\section*{How high does a secondary electron rise above a magnetron target?}

A titanium target in a high-power impulse magnetron sputtering (HiPIMS) discharge is held 800 V below the plasma. A magnetic field of 60 mT runs parallel to its surface. An electron leaves the surface at rest, is pushed outward by the electric field of the sheath and is bent back by the magnetic field. The quantity sought is its turning height, the largest distance from the target that it reaches on this first excursion.

\subsection*{Premises and signs}

The target is the plane $z=0$, and $z$ grows toward the plasma. The magnetic field is uniform, $\mathbf B=B\,\hat{\mathbf x}$. The electron has charge $-e$ and mass $m$, moves non-relativistically and meets no collision during the excursion. The potential $\phi(z)$ depends on $z$ alone and is constant in time during the excursion. Let
\begin{equation}
U(z)=\phi(z)-\phi(0),\qquad U(0)=0,\qquad U(z)=V\ \text{ for } z\ge s,
\label{eq:U}
\end{equation}
where $s$ is the sheath thickness and $V$ the full voltage between target and plasma. The plasma beyond $s$ is thus free of electric field in this model. The net space charge inside the sheath is nowhere negative. The thickness is an assumed parameter, $s=$ 0.5 mm.

With velocity components $v_y$ and $v_z$, the Lorentz force gives
\begin{equation}
m\dot v_y=-eBv_z,\qquad m\dot v_z=e\,U'(z)+eBv_y .
\label{eq:lorentz}
\end{equation}
The cyclotron frequency is $\omega=eB/m$.

\textbf{Predict.} The first equation can be integrated at once, because $v_z=\dot z$. What is $v_y$ at height $z$?

\textbf{Answer.} The electron starts at rest at $z=0$, so
\begin{equation}
v_y=-\omega z .
\label{eq:vy}
\end{equation}
The sideways speed is fixed by the height alone. The electric field has no $y$ component, so its profile cannot change this relation.

\subsection*{A wrong attempt}

\textbf{The attempt in this section ends in a wrong answer.} Read it with one question in mind: at which line does it stop describing the electron?

The attempt takes a uniform electric field in the sheath, of magnitude $E_0=V/s$. Then $U'=E_0$, and equations \eqref{eq:lorentz} and \eqref{eq:vy} combine to
\begin{equation}
\ddot z+\omega^2 z=\frac{eV}{ms}.
\label{eq:uniform}
\end{equation}
For a start at rest at $z=0$ the solution is
\begin{equation}
z(t)=\frac{eV}{m s\,\omega^2}\,\bigl(1-\cos\omega t\bigr).
\label{eq:cycloid}
\end{equation}
Together with the sideways motion this is a cycloid. The attempt now looks for the top of the curve. The bracket is largest at $\omega t=\pi$, where it equals two, and the attempt concludes
\begin{equation}
h_{\mathrm{wrong}}=2\,\frac{eV}{ms\,\omega^2}=2\,\frac{mV}{esB^2}.
\label{eq:wrong}
\end{equation}
With the numbers of the setting,
\begin{equation}
h_{\mathrm{wrong}}=5.05\ \mathrm{mm}\qquad\text{(wrong)}.
\label{eq:wrongnumber}
\end{equation}

\subsection*{The symptom}

\textbf{Predict.} Before reading on, work out the kinetic energy that the attempt gives the electron at its highest point. With what should it be compared?

\textbf{Answer.} At the top $v_z=0$, so the whole kinetic energy is in the sideways motion. Equation \eqref{eq:vy} gives the speed $\omega h_{\mathrm{wrong}}$, and therefore
\begin{equation}
K_{\mathrm{wrong}}=\frac{m}{2}\,(\omega h_{\mathrm{wrong}})^2
=eV\,\frac{h_{\mathrm{wrong}}}{s}.
\label{eq:symptom}
\end{equation}
The second form follows when one factor $h_{\mathrm{wrong}}$ is replaced by $2\,\frac{eV}{ms\,\omega^2}$. The value is 8.09 keV. The magnetic force does no work, and the electron has crossed a voltage of 800 V, so energy conservation allows it 0.800 keV and no more. The attempt has created energy: its electron carries 10.1 times the permitted amount.

Equation \eqref{eq:symptom} also shows where the surplus comes from. The factor $h_{\mathrm{wrong}}/s$ is the claimed height measured in sheath thicknesses. The attempt has charged the electron for the voltage $V$ once per sheath thickness, over a path that contains one sheath.

\subsection*{The faulty line}

\textbf{Predict.} Which of equations \eqref{eq:uniform}, \eqref{eq:cycloid} and \eqref{eq:wrong} is the first false one for a sheath with uniform field?

\textbf{Answer.} Equation \eqref{eq:uniform} holds for $0\le z\le s$, and equation \eqref{eq:cycloid} solves it correctly until the electron reaches $z=s$. The faulty line is \eqref{eq:wrong}. It evaluates the cycloid at $\omega t=\pi$, when the electron has already left the region in which the cycloid is a solution. The claimed top at 5.05 mm lies outside a sheath of 0.5 mm. Beyond the sheath edge the right-hand side of \eqref{eq:uniform} is zero, and the outward push has ended.

The slip is therefore the use of the uniform-field cycloid height for a sheath thinner than the orbit. 

\subsection*{The mended derivation}

The repair needs no force law inside the sheath. Energy conservation reads
\begin{equation}
\frac{m}{2}\left(v_y^2+v_z^2\right)=e\,U(z).
\label{eq:energy}
\end{equation}

\textbf{Predict.} Insert \eqref{eq:vy}. What does the condition $v_z=0$ say about the height?

\textbf{Answer.} The motion along $z$ obeys
\begin{equation}
v_z^2=\frac{2e}{m}\,U(z)-\omega^2z^2 .
\label{eq:vz}
\end{equation}
Define a length by
\begin{equation}
h=\frac1B\sqrt{2\,\frac{mV}{e}} .
\label{eq:h}
\end{equation}
Since $(\omega h)^2=2(e/m)V$, equation \eqref{eq:vz} becomes
\begin{equation}
v_z^2=(\omega h)^2\left[\frac{U(z)}{V}-\frac{z^2}{h^2}\right].
\label{eq:bracket}
\end{equation}
Suppose that $h>s$. At $z=h$ the electron would be outside the sheath, where $U=V$, and the bracket vanishes there. So $z=h$ is a turning point, and the shape of $U$ inside the sheath has dropped out.

One step is still missing. An electron turns at the \emph{first} zero of the bracket that it meets after leaving the surface.

\textbf{Predict.} Could the bracket vanish earlier, inside the sheath? Which premise has not been used yet?

\textbf{Answer.} The unused premise is the sign of the space charge. Poisson's equation gives $U''=-\rho/\varepsilon_0$, and $\rho\ge0$ makes $U$ a concave function on $0\le z\le s$. A concave function lies on or above its chord. The chord joins $U(0)=0$ to $U(s)=V$, so
\begin{equation}
\frac{U(z)}{V}\ \ge\ \frac zs\ >\ \frac{z^2}{h^2}\qquad (0<z\le s<h).
\label{eq:chord}
\end{equation}
The second inequality is equivalent to $h^2>sz$, which is true because both $s$ and $z$ are smaller than $h$. For $s<z<h$ the bracket is $1-z^2/h^2$, which is positive too. The electron also does leave the surface: the concave $U$ has a slope of at least $V/s$ at $z=0$, so the initial force points outward. Its first turning point is
\begin{equation}
z_{\mathrm{turn}}=h=\frac1B\sqrt{2\,\frac{mV}{e}}\qquad (h>s,\ \rho\ge0).
\label{eq:result}
\end{equation}
In the setting,
\begin{equation}
z_{\mathrm{turn}}=1.59\ \mathrm{mm}.
\label{eq:number}
\end{equation}
This exceeds the assumed thickness of 0.5 mm, so the condition $h>s$ is met. No property of titanium enters \eqref{eq:result}.

\subsection*{Check by following the orbit}

The uniform-field sheath can also be treated correctly, by stopping the cycloid at the sheath edge and continuing with a different curve.

\textbf{Predict.} What curve does the electron follow for $z>s$, and where is its centre?

\textbf{Answer.} Outside the sheath $U'=0$, and \eqref{eq:lorentz} with \eqref{eq:vy} gives $\ddot z=-\omega^2z$. The electron moves on a circular arc. Its speed is $\sqrt{2(e/m)V}=\omega h$, so the radius is $h$. The oscillation in $z$ is centred on $z=0$, so the centre of the circle lies in the target plane. The top of the arc is at height $h$.

The same height follows from joining the two pieces. Write $a=eV/(ms^2\omega^2)$, so that the cycloid is $z=as(1-\cos\omega t)$. The electron reaches the edge at the phase $\theta$ for which
\begin{equation}
a(1-\cos\theta)=1,
\label{eq:exit}
\end{equation}
and its normal velocity there is $v_z=as\,\omega\sin\theta$. For $z>s$ the height oscillates with the amplitude
\begin{equation}
\sqrt{s^2+\frac{v_z^2}{\omega^2}}
=s\sqrt{1+a^2\left[1-\left(1-\frac1a\right)^2\right]}
=s\sqrt{2a}=h .
\label{eq:join}
\end{equation}
In the setting the exit phase is $\theta=$ 0.640 rad. The wrong attempt let the cycloid run on to $\pi$.

\subsection*{The size of the error}

\textbf{Predict.} Divide \eqref{eq:wrong} by \eqref{eq:result}. Which lengths survive?

\textbf{Answer.} Since $h_{\mathrm{wrong}}=h^2/s$,
\begin{equation}
\frac{h_{\mathrm{wrong}}}{h}=\frac hs .
\label{eq:ratio}
\end{equation}
The attempt overestimates the height by the factor 3.18, or by 3.46 mm. This factor rests on the assumed sheath thickness. The correct height does not, as long as $s<h$. The table repeats both results for half and for twice the assumed thickness.

\begin{center}
\begin{tabular}{cccc}
$s$ (mm) & wrong height (mm) & correct height (mm) & ratio\\
\hline
0.250 & 10.1 & 1.59 & 6.36\\
0.5 & 5.05 & 1.59 & 3.18\\
1 & 2.53 & 1.59 & 1.59
\end{tabular}
\end{center}

The thinner the sheath, the larger the error. A thinner sheath has a stronger field, which the attempt extends over the whole orbit. In the correct motion the stronger field acts over a shorter distance, and the product of the two remains $V$.

When $h\le s$, the cycloid ends inside the uniform-field sheath and its height $h^2/s$ is correct. For that sheath the two cases read
\begin{equation}
z_{\mathrm{turn}}=
\begin{cases}
h^2/s, & h\le s,\\
h, & h\ge s,
\end{cases}
\label{eq:cases}
\end{equation}
and they agree at $h=s$. A quick test before using the cycloid height is thus to compare it with $s$: a result larger than $s$ disqualifies itself.

The turning height in a uniform-field sheath is plotted against the sheath thickness $s$, together with the height of the uncut cycloid, for a fixed voltage of 800 V and a fixed magnetic field of 60 mT. The correct height stays at 1.59 mm up to $s=h$ and follows the cycloid height from there on. Toward thinner sheaths the cycloid height climbs ever further above the correct one.

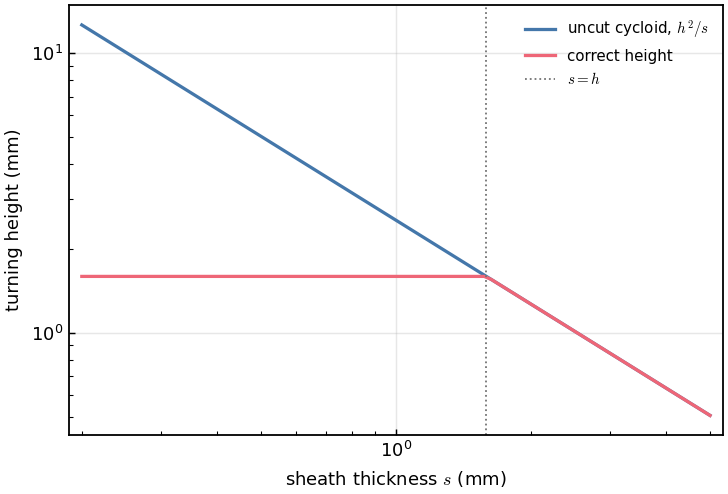

\subsection*{Practice}

\textbf{1. A higher voltage.} The voltage is doubled while $B$ and $s$ stay fixed. By what factors do the correct and the wrong height change?

\emph{Solution.} The correct height grows by $\sqrt2$ and still exceeds $s$. The wrong one doubles, so the error factor $h/s$ itself grows by $\sqrt2$.

\textbf{2. A stronger magnet.} At which field does the orbit just fit into the uniform-field sheath of 0.5 mm? What is the turning height at twice that field?

\emph{Solution.} Setting $h=s$ in \eqref{eq:h} gives
\begin{equation}
B^*=\frac1s\sqrt{2\,\frac{mV}{e}}=191\ \mathrm{mT}.
\label{eq:Bstar}
\end{equation}
At $2B^*$ the length $h$ is $s/2$. The first case of \eqref{eq:cases} applies, and the electron turns at $s/4$, which is 0.125 mm.

\textbf{3. Two curved profiles.} Take
\begin{equation}
\frac{U}{V}=1-\left(1-\frac zs\right)^{p}\qquad(0\le z\le s)
\label{eq:profiles}
\end{equation}
with $p=2$ and then with $p=4/3$. Does the turning height in the setting change?

\emph{Solution.} Both profiles are concave, because $U''=-Vp(p-1)(1-z/s)^{p-2}/s^2$ is negative for $z<s$. Both satisfy $U(0)=0$ and $U(s)=V$. The turning height is 1.59 mm in both cases.

\textbf{4. A profile that breaks a premise.} Let $U=V(z/s)^4$ inside the sheath, with $s<h$. Does an electron released at rest at the surface reach $h$?

\emph{Solution.} No. Here $U''>0$, so the space charge is negative and \eqref{eq:chord} does not apply. The bracket in \eqref{eq:bracket} is $(z/s)^4-(z/h)^2$, which is negative for $0<z<s^2/h$. In the setting this forbidden zone extends to 0.157 mm. The electric force vanishes at $z=0$, and the electron stays at rest there. The height $h$ is still a zero of the bracket, but the electron cannot get to it.

\textbf{5. A start with some speed.} The electron leaves along the surface normal with an assumed kinetic energy of 5 eV, and the sheath is as in \eqref{eq:U}, with $\rho\ge0$ and $s<h$. How much higher does it turn?

\emph{Solution.} Equation \eqref{eq:vy} is unchanged, since the initial $v_y$ is zero. With the initial energy written as $eW$, the energy at $z\ge s$ is $e(V+W)$, so
\begin{equation}
z_{\mathrm{turn}}=\frac1B\sqrt{2\,\frac{m(V+W)}{e}} .
\label{eq:start}
\end{equation}
No earlier turning point appears. Call the new height $h_1$, which is larger than $h$. By \eqref{eq:chord}, $U$ exceeds $Vz^2/h_1^2$ for $0<z\le s$, and $W$ exceeds $Wz^2/h_1^2$ for $z<h_1$. The height rises by 0.312 per cent.